Dear colleague,

If you read your stochastic junction once every interval $T$, each reading gives you less than one bit of new entropy, because the junction partly remembers its previous state. For a symmetric junction with switching rate $r$ in each direction, the entropy per sampled bit is

$$h_2(q),\qquad q=\frac{1-e^{-2rT}}{2},\qquad h_2(q)=-q\log_2 q-(1-q)\log_2(1-q),$$

and at long $T$ the shortfall from one bit approaches $e^{-4rT}/(2\ln 2)$. Below I derive both statements, bound the error of the second, and work out what they imply for your choice of $T$.

## What I assume about the junction

I model your perpendicular CoFeB junction as a two-state system. Write $s=+1$ when the free layer is parallel to the reference layer and $s=-1$ when it is antiparallel. The premises are these.

1. **Symmetric, memoryless switching.** In either state, the probability of a switch during a short time $dt$ is $r\,dt+o(dt)$, whatever happened before. The rate $r$ is constant in time.
2. **Stationary start.** At the first reading both states have probability $1/2$.
3. **Ideal readout.** Readings are instantaneous, free of error, spaced by $T>0$, and do not disturb the junction.

Please note the convention for $r$. It counts switches per unit time, so the mean dwell time in each state is $1/r$. A full cycle, out and back, lasts $2/r$ on average, so the mean cycle frequency is $r/2$. If your counter reports cycles per second, double its reading to get $r$.

Entropies are in bits, $\ln$ is the natural logarithm, and $0\log_2 0$ is taken as $0$.

## The probability that two successive readings differ

Let $Q(t)$ be the probability that the state at time $t$ differs from the state at time $0$. The states differ at $t+dt$ if they differed at $t$ and no switch followed, or if they agreed at $t$ and a switch followed. Two or more switches within $dt$ contribute $o(dt)$. Hence

$$Q(t+dt)=Q(t)\,(1-r\,dt)+[1-Q(t)]\,r\,dt+o(dt).$$

Subtract $Q(t)$, divide by $dt$ and let $dt\to0$:

$$\frac{dQ}{dt}=r-2rQ,\qquad Q(0)=0.$$

Multiplying by $e^{2rt}$ turns this into

$$\frac{d}{dt}\left(Q\,e^{2rt}\right)=r\,e^{2rt}.$$

Integration from $0$ to $T$ gives $Q(T)\,e^{2rT}=(e^{2rT}-1)/2$, and therefore

$$q\equiv Q(T)=\frac{1-e^{-2rT}}{2}.$$

The same result follows from counting switches. Since both states have the same rate, the number of switches in $T$ is Poisson distributed with mean $rT$. The two readings differ when that number is odd:

$$q=e^{-rT}\sum_{k=0}^{\infty}\frac{(rT)^{2k+1}}{(2k+1)!}=e^{-rT}\sinh(rT)=\frac{1-e^{-2rT}}{2}.$$

The exponent contains $2r$ because switches in both directions erase the memory of the initial state.

It helps to name the remaining memory:

$$x\equiv e^{-2rT},\qquad q=\frac{1-x}{2},\qquad 1-q=\frac{1+x}{2},\qquad 0<x<1.$$

You can measure $x$ directly. The product $s_ns_{n+1}$ is $+1$ with probability $1-q$ and $-1$ with probability $q$, so its mean is $1-2q=x$. Thus $x$ is the correlation between neighbouring readings.

## The entropy of a long record

Take a record $s_1,\dots,s_n$ in which the state changes between neighbouring readings $k$ times. The first reading has probability $1/2$. By the first premise, each later reading differs from its predecessor with probability $q$, independently of the earlier history. The record therefore has probability

$$P=\frac12\,q^{k}(1-q)^{n-1-k}.$$

Taking the logarithm gives

$$-\log_2P=1-k\log_2 q-(n-1-k)\log_2(1-q).$$

The entropy $H_n$ of the record is the mean of this expression. There are $n-1$ intervals, each with a change of probability $q$, so the mean of $k$ is $(n-1)q$. Substituting,

$$H_n=1+(n-1)\,h_2(q).$$

Each additional reading contributes $H_{n+1}-H_n=h_2(q)$, and

$$\lim_{n\to\infty}\frac{H_n}{n}=h_2(q).$$

This is the entropy per sampled bit.

A histogram of your readings cannot reveal the shortfall. By symmetry each single reading has probability $1/2$ for either state at every $T$, so taken alone it has an entropy of one bit. The shortfall lies in the correlations between readings.

Those correlations also offer a check on the premises. Over $m$ intervals, $s_ns_{n+m}$ is a product of $m$ independent factors, each $+1$ or $-1$ with mean $x$. Its mean is therefore $x^m$. If your measured correlation at lag two differs from the square of that at lag one by more than the statistical uncertainty, at least one premise needs revision.

## The deficit and its long-interval form

Define the deficit $D=1-h_2(q)$. Since $\log_2q=\log_2(1-x)-1$ and $\log_2(1-q)=\log_2(1+x)-1$, the constant terms add up to $-[q+(1-q)]=-1$ and cancel the leading $1$:

$$D=\frac{(1+x)\ln(1+x)+(1-x)\ln(1-x)}{2\ln2}.$$

To expand the numerator, regroup it as

$$\ln(1-x^2)+x\ln\frac{1+x}{1-x}.$$

For $0<x<1$ the two logarithms have the convergent series

$$\ln(1-x^2)=-\sum_{k=1}^{\infty}\frac{x^{2k}}{k},\qquad
x\ln\frac{1+x}{1-x}=\sum_{k=1}^{\infty}\frac{2x^{2k}}{2k-1}.$$

Adding them, the coefficient of $x^{2k}$ is

$$\frac{2}{2k-1}-\frac1k=\frac{1}{k(2k-1)}.$$

Division by $2\ln2$ gives

$$D=\frac1{\ln2}\sum_{k=1}^{\infty}\frac{x^{2k}}{2k(2k-1)}
=\frac{1}{\ln2}\left(\frac{x^2}{2}+\frac{x^4}{12}+\cdots\right).$$

With $x=e^{-2rT}$, the first term is the long-interval law:

$$D\simeq\frac{e^{-4rT}}{2\ln2}\qquad(rT\to\infty).$$

The exponent $4r$ has two sources. Memory decays at the rate $2r$, and the deficit begins at second order in that memory. There is no linear term because $h_2(q)=h_2(1-q)$: replacing $x$ by $-x$ exchanges "same" and "different" and leaves the entropy unchanged.

## How far the long-interval law can be trusted

The series also supplies error bounds. At $x=1$ its sum is the alternating harmonic series,

$$\sum_{k=1}^{\infty}\frac1{2k(2k-1)}=\sum_{k=1}^{\infty}\left(\frac1{2k-1}-\frac1{2k}\right)=\ln2.$$

All terms are positive, and $x^{2k}\le x^2$ for $k\ge1$, with strict inequality for $k\ge2$. Hence

$$\frac{x^2}{2\ln2}<D<x^2.$$

For the terms beyond the first, $x^{2k}\le x^4$, and their coefficients sum to $\ln2-1/2$. Therefore

$$0<D-\frac{x^2}{2\ln2}<\frac{\ln2-\frac12}{\ln2}\,x^4.$$

Dividing by the leading term shows that the law underestimates $D$ by a fraction of the leading term smaller than $(2\ln2-1)\,x^2$. This fraction tends to zero as $T$ grows, which proves the asymptotic statement.

## Choosing the sampling interval

Suppose you want a deficit $\delta$, with $0<\delta<1/(2\ln2)$; since $1/(2\ln2)<1$, this implies $\delta<1$. Every term of the series falls as $T$ grows, so $D$ decreases steadily from $1$ towards $0$, and one interval $T_\delta$ gives $D=\delta$. Inserting $D=\delta$ in the bounds $x^2/(2\ln2)<D<x^2$ and solving for $T$ yields

$$\frac{1}{4r}\ln\frac{1}{2\delta\ln2}<T_\delta<\frac1{4r}\ln\frac1\delta.$$

The right-hand value is a safe setting: it guarantees a deficit below $\delta$. The left-hand value is the estimate from the long-interval law.

A longer interval improves each bit but lowers the entropy collected per unit time. To see this, set $f(T)=h_2(q(T))$. For $T>0$ we have $0<q<1/2$, and

$$h_2'(q)=\log_2\frac{1-q}{q}>0,\qquad h_2''(q)=-\frac{1}{q(1-q)\ln2}<0,$$

$$q'(T)=r\,e^{-2rT}>0,\qquad q''(T)=-2r^2e^{-2rT}<0.$$

Consequently $f''=h_2''\,(q')^2+h_2'\,q''<0$. The entropy per unit time is $f/T$, with derivative $(Tf'-f)/T^2$. The numerator tends to zero as $T\to0$, since $f\to0$ and $f'$ grows only logarithmically there. Its own derivative is $Tf''<0$, so it is negative for all $T>0$. Thus $f/T$ falls as $T$ increases.

## If someone tries to guess your bits

The Shannon deficit answers a question about average information. A guesser's success is a different quantity. Because $1-q>q$, the best guess for the next reading is a repetition of the last one, and it succeeds with probability

$$1-q=\frac{1+x}{2}.$$

The corresponding min-entropy per new bit is $-\log_2(1-q)=1-\log_2(1+x)$, with deficit $\log_2(1+x)$. This function is strictly concave and equals $x$ at both $x=0$ and $x=1$, so between them

$$\log_2(1+x)>x>x^2>D.$$

The min-entropy deficit is therefore larger than the Shannon deficit, and for small $x$ it is linear in the memory: $\log_2(1+x)\simeq e^{-2rT}/\ln2$. If your specification concerns predictability, set $T$ from this expression instead of from $D$.

## Your junction at a kilohertz switching rate

Take $r=$ 1000 s$^{-1}$ in each direction and read the junction every 1.0 ms. The formulas give:

| Quantity | Value |
|---|---|
| Neighbour correlation $x$ | 0.135 |
| Probability of a changed reading $q$ | 0.432 |
| Entropy per sampled bit $h_2(q)$ | 0.9867 bit |
| Deficit $D$ | 0.01325 bit |
| Long-interval law $x^2/(2\ln2)$ | 0.01321 bit |
| Min-entropy deficit $\log_2(1+x)$ | 0.183 bit |

The long-interval law is low by 0.31 % of its own value, within the derived bound of 0.71 %. The junction supplies 987 bits of entropy per second.

If you instead require a deficit of 10⁻⁶ bit, solving $D=\delta$ gives $T_\delta=$ 3.37 ms, and the safe setting is 3.45 ms. At $T_\delta$ the entropy supply is 297 bits per second: the better bits come at a lower rate.

The plot below shows both deficits and the long-interval law against the sampling interval $T$, with $r=$ 1000 s$^{-1}$ held fixed. The law separates visibly from $D$ only at short intervals, and the min-entropy deficit falls half as steeply as $D$ at long ones. Where $D$ reaches the required 10⁻⁶ bit, the min-entropy deficit is still 0.0017 bit.

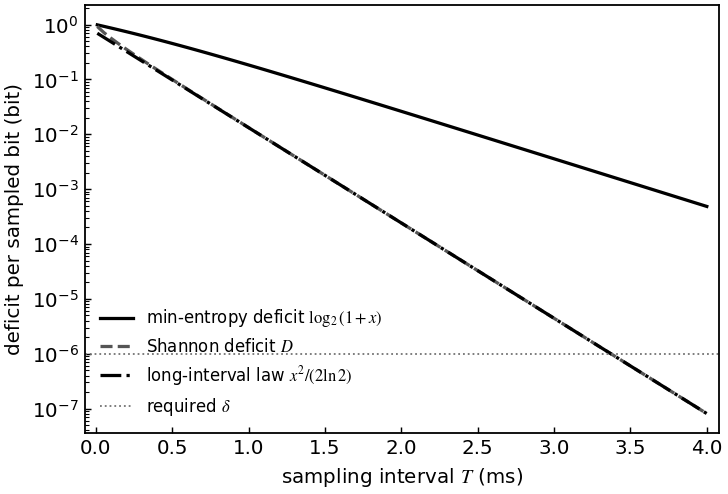

